# Surface field at positive and negative bevels

## Statement

A planar p–n junction has a lightly doped n side and a more heavily doped p side. Under reverse bias the bulk depletion widths are $W_n$ and $W_p$, with $W_n>W_p$, and the peak bulk field is $E_b$. The edge of the device is cut at an angle $t$ to the junction plane, $0<t<\pi/2$.

The bevel is **positive** if the cross-section shrinks from the heavily doped side towards the lightly doped side. It is **negative** if the cross-section shrinks in the opposite direction. Let

$$\beta=\frac{W_n}{W_n+W_p}.$$

In the geometric charge-balance model defined below, the peak surface fields are

$$E_+=E_b\,\frac{\sin t}{1+\beta\cos t}\quad\text{(positive)},\qquad E_-=E_b\,\frac{\sin t}{1-\beta\cos t}\quad\text{(negative)}.$$

Four consequences follow.

1. A positive bevel lowers the surface field at every angle in the range. For $W_p/W_n\to0$ the surface depletion length is $W_n(1+\cos t)/\sin t$ and $E_+=E_b\tan(t/2)$.
2. A negative bevel lowers the surface field if and only if
$$\tan\frac t2<\frac{1-\beta}{1+\beta}=\frac{W_p}{W_p+2W_n}.$$
3. For $W_p\ll W_n$ and $(W_n/W_p)(1-\cos t)\ll1$, the negative bevel gives $E_-\simeq E_b(W_n/W_p)\sin t$, and the condition for reduction becomes $\sin t<W_p/W_n$.
4. The largest surface field of a negative bevel is $E_b/\sqrt{1-\beta^2}$, reached at $\cos t=\beta$.

## Premises

Fields are given as magnitudes, and "surface field" means the component along the bevel, in the plane perpendicular to the edge line.

- **P1, bulk.** Each side is uniformly doped, with donor density $N_d$ and acceptor density $N_a$. The depletion approximation holds, and the permittivity $\varepsilon$ is the same on both sides. Both layers are thick enough to contain the depletion region.
- **P2, p side.** The depletion edge on the p side stays flat, at distance $W_p$ from the junction plane, up to the bevel.
- **P3, charge balance on the n side.** The bevel carries no surface charge. Per unit length of edge, the n-side depletion region holds the same donor charge as it would with a flat depletion edge and a cut perpendicular to the junction.
- **P4, shape of the bent edge.** Let $O$ be the point where the junction meets the bevel, and $A$ the point where the flat n-side depletion edge would meet it. The actual edge is flat up to a point $C$ with $AC=AO$. From there it runs straight to a point $B$ on the bevel.
- **P5, surface field.** Along the bevel the field peaks at $O$. On each side it falls to zero with the same profile as in the bulk, stretched to the surface depletion length.

P3 fixes one area, and P4 supplies the second condition needed to locate $B$. Both belong to the model and replace a solution of the two-dimensional Poisson equation.

## Proof

### Step 1: bulk relations

Gauss's law gives $\varepsilon E_b=qN_dW_n=qN_aW_p$. The field falls linearly to zero on both sides, so the total potential drop is the area of two triangles:

$$V=\tfrac12E_b(W_n+W_p).$$

Inserting $W_n=\varepsilon E_b/(qN_d)$ and $W_p=\varepsilon E_b/(qN_a)$ and solving for the field gives

$$E_b=\sqrt{\frac{2qV}{\varepsilon\,(1/N_d+1/N_a)}},\qquad \beta=\frac{N_a}{N_a+N_d}.$$

### Step 2: n-side surface length, positive bevel

Put $O$ at the origin, with the junction along $+x$ and the n side at $y>0$. For a positive bevel the surface runs from $O$ in the direction $(\cos t,\sin t)$, and the n material lies to its right. The flat edge $y=W_n$ meets the bevel at $A=(W_n\cot t,\,W_n)$, so $AO=W_n/\sin t$.

Compared with a perpendicular cut, the bevel removes a triangle of depleted material with area

$$\int_0^{W_n}y\cot t\,dy=\tfrac12W_n^2\cot t.$$

By P3, the triangle $ABC$ beyond the flat edge must restore this area. The angle at $A$ is $t$, and P4 gives $AC=W_n/\sin t$. Hence

$$\tfrac12\,AB\cdot\frac{W_n}{\sin t}\cdot\sin t=\tfrac12W_n^2\cot t
\quad\Longrightarrow\quad AB=W_n\cot t.$$

The depletion region is longer at the surface than $AO$, and its n-side length is

$$L_n^+=AO+AB=W_n\,\frac{1+\cos t}{\sin t}=W_n\cot\frac t2 .$$

The point $B$ has height $L_n^+\sin t=W_n(1+\cos t)<2W_n$. An n layer of thickness $2W_n$ is therefore sufficient for P1.

### Step 3: n-side surface length, negative bevel

Now the surface runs from $O$ in the direction $(-\cos t,\sin t)$, and $A=(-W_n\cot t,\,W_n)$. Compared with a perpendicular cut, the n side has an extra triangle of area $\tfrac12W_n^2\cot t$. The depletion edge must therefore bend towards the junction and exclude an equal area.

The excluded triangle $ABC$ again has angle $t$ at $A$ and side $AC=W_n/\sin t$, so $AB=W_n\cot t$. This time $B$ lies between $A$ and $O$, and

$$L_n^-=AO-AB=W_n\,\frac{1-\cos t}{\sin t}=W_n\tan\frac t2 .$$

### Step 4: p-side surface length

By P2 the p-side edge is a plane at distance $W_p$ from the junction. A line inclined at $t$ to the junction reaches it after the length

$$L_p=\frac{W_p}{\sin t},$$

for either sign of the bevel.

P2 leaves the charge of a triangle of area $\tfrac12W_p^2\cot t$ uncompensated on the p side. Relative to the charge balanced on the n side, this amounts to

$$\frac{N_aW_p^2}{N_dW_n^2}=\frac{W_p}{W_n},$$

where $N_aW_p=N_dW_n$ was used. The ratio vanishes in the one-sided limit $W_p/W_n\to0$.

### Step 5: peak surface field

The electrostatic field is conservative. Its integral along the bevel, from the neutral p region to the neutral n region, therefore equals the bulk drop $V$. With the linear profiles of P5,

$$\tfrac12E_\pm\left(L_n^\pm+L_p\right)=\tfrac12E_b(W_n+W_p).$$

Steps 2 to 4 give $L_n^\pm+L_p=\left[W_n(1\pm\cos t)+W_p\right]/\sin t$, so that

$$E_\pm=E_b\,\frac{(W_n+W_p)\sin t}{W_n+W_p\pm W_n\cos t}.$$

Dividing numerator and denominator by $W_n+W_p$ gives the stated formulas.

### Step 6: consequences

**Positive bevel.** Since $\sin t<1<1+\beta\cos t$, it follows that $E_+<E_b$. For $W_p/W_n\to0$ one has $\beta\to1$, and $\sin t/(1+\cos t)=\tan(t/2)$.

**Condition for a negative bevel.** The inequality $E_-<E_b$ is equivalent to $\sin t+\beta\cos t<1$. Put $u=\tan(t/2)$, so that $0<u<1$, $\sin t=2u/(1+u^2)$ and $\cos t=(1-u^2)/(1+u^2)$. Multiplying by $1+u^2$ and collecting terms gives

$$(1+\beta)u^2-2u+(1-\beta)>0,\qquad\text{that is}\qquad (u-1)\left[(1+\beta)u-(1-\beta)\right]>0 .$$

The first factor is negative, so the second must be negative too. This gives $u<(1-\beta)/(1+\beta)$.

**Small-angle form.** Rearranging Step 5 without approximation,

$$\frac{E_-}{E_b}=\frac{W_n}{W_p}\sin t\;\cdot\;\frac{1+W_p/W_n}{1+(W_n/W_p)(1-\cos t)} .$$

The last fraction tends to 1 under the two conditions of consequence 3. At the limiting angle $t^*$, where $u=(1-\beta)/(1+\beta)$,

$$\sin t^*=\frac{2u}{1+u^2}=\frac{1-\beta^2}{1+\beta^2},$$

and this approaches $W_p/W_n$ as $W_p/W_n\to0$.

**Worst negative angle.** The derivative of $\sin t/(1-\beta\cos t)$ has the numerator $\cos t-\beta$. It changes from positive to negative at $\cos t=\beta$, which is therefore the maximum. The value there is $\sqrt{1-\beta^2}/(1-\beta^2)=1/\sqrt{1-\beta^2}$. ∎

## Graded p side

Let the acceptor density rise linearly from zero at the junction to $N_e$ at the depletion edge, and keep P2 to P5. Gauss's law then gives the p-side field $E_b(1-s^2)$, where $s$ is the distance from the junction divided by $W_p$. The p-side drop is

$$E_bW_p\int_0^1(1-s^2)\,ds=\tfrac23E_bW_p=\tfrac12E_bP,\qquad P=\tfrac43W_p .$$

On the bevel the same profile is stretched by $1/\sin t$, so the p-side drop there is $\tfrac12E_\pm P/\sin t$. Every formula for the field and for the limiting angle therefore holds with $W_p$ replaced by $P$.

Charge neutrality requires $\tfrac12N_eW_p=N_dW_n$. Hence $P/W_n=\tfrac83N_d/N_e$, whereas uniform doping $N_a=N_e$ gives $W_p/W_n=N_d/N_e$. At equal $N_e$ and $N_d$, grading widens the range of negative angles that lower the surface field.

## Illustration: 4H-SiC avalanche photodiode

Consider a model photodiode mesa that narrows upwards, with a bevel of 3° to the junction. If the n layer is uppermost the bevel is positive, and if the p layer is uppermost it is negative. The assumed parameters are uniform doping $N_d=$ 10¹⁷ cm⁻³ and $N_a=$ 10¹⁸ cm⁻³, relative permittivity 10, and a total junction drop $V=$ 200 V.

The compiled band gap of 4H-SiC is 3.26 eV (Deguchi 2016). If the Fermi levels of both neutral regions lie inside the gap, the built-in potential is below $E_g/q$. The applied reverse voltage then exceeds 196.7 V.

Step 1 gives $E_b=$ 2.57 × 10⁶ V/cm, $W_n=$ 1.42 µm, $W_p=$ 0.142 µm and $\beta=$ 0.909. The two bevels then compare as follows.

| Quantity | Positive bevel | Negative bevel |
|---|---|---|
| Surface depletion length $L_n^\pm+L_p$ (µm) | 56.8 | 2.75 |
| $E_\pm/E_b$ | 0.0274 | 0.568 |
| Peak surface field (V/cm) | 7.04 × 10⁴ | 1.46 × 10⁶ |

The small-angle form $(W_n/W_p)\sin t$ gives 0.523 for the negative bevel. In this model a negative bevel lowers the surface field for angles below 5.45°. At the worst angle, 24.6°, it raises the surface field to 2.40 times the bulk peak. With a linearly graded p side whose edge density $N_e$ equals the $N_a$ above, the limiting angle becomes 13.4°.

The bevel angle $t$ is varied in the plot of the peak surface field relative to the bulk peak $E_b$, with $N_d=$ 10¹⁷ cm⁻³ and $N_a=$ 10¹⁸ cm⁻³ held fixed, and $N_e=N_a$ for the graded p side. Both negative-bevel curves rise above the bulk peak at their limiting angles, pass through a maximum and fall back towards the bulk value as the cut becomes perpendicular. The positive-bevel curve stays below the bulk peak at every angle in the range $0<t<\pi/2$.

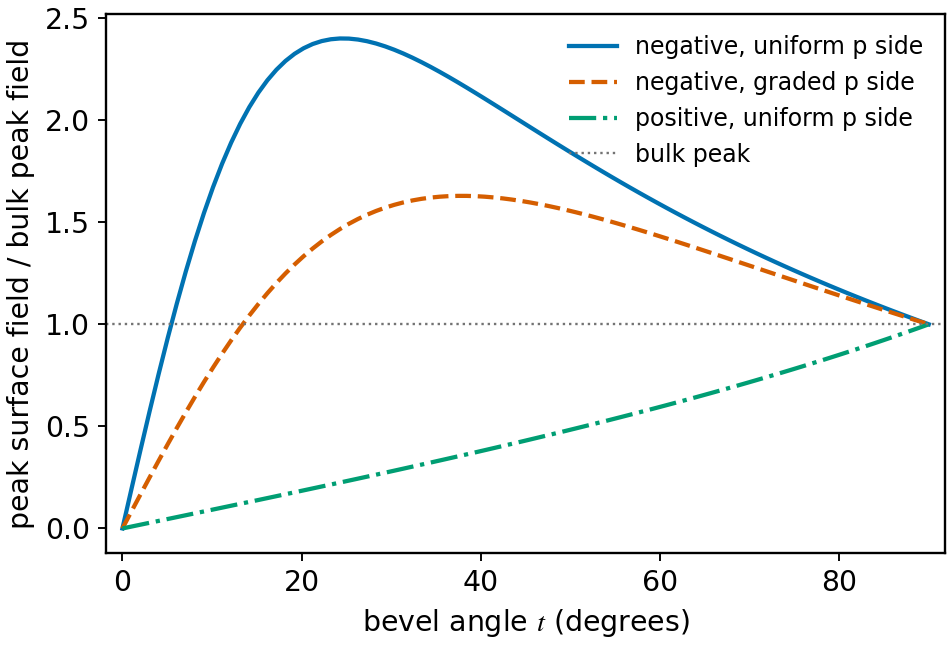

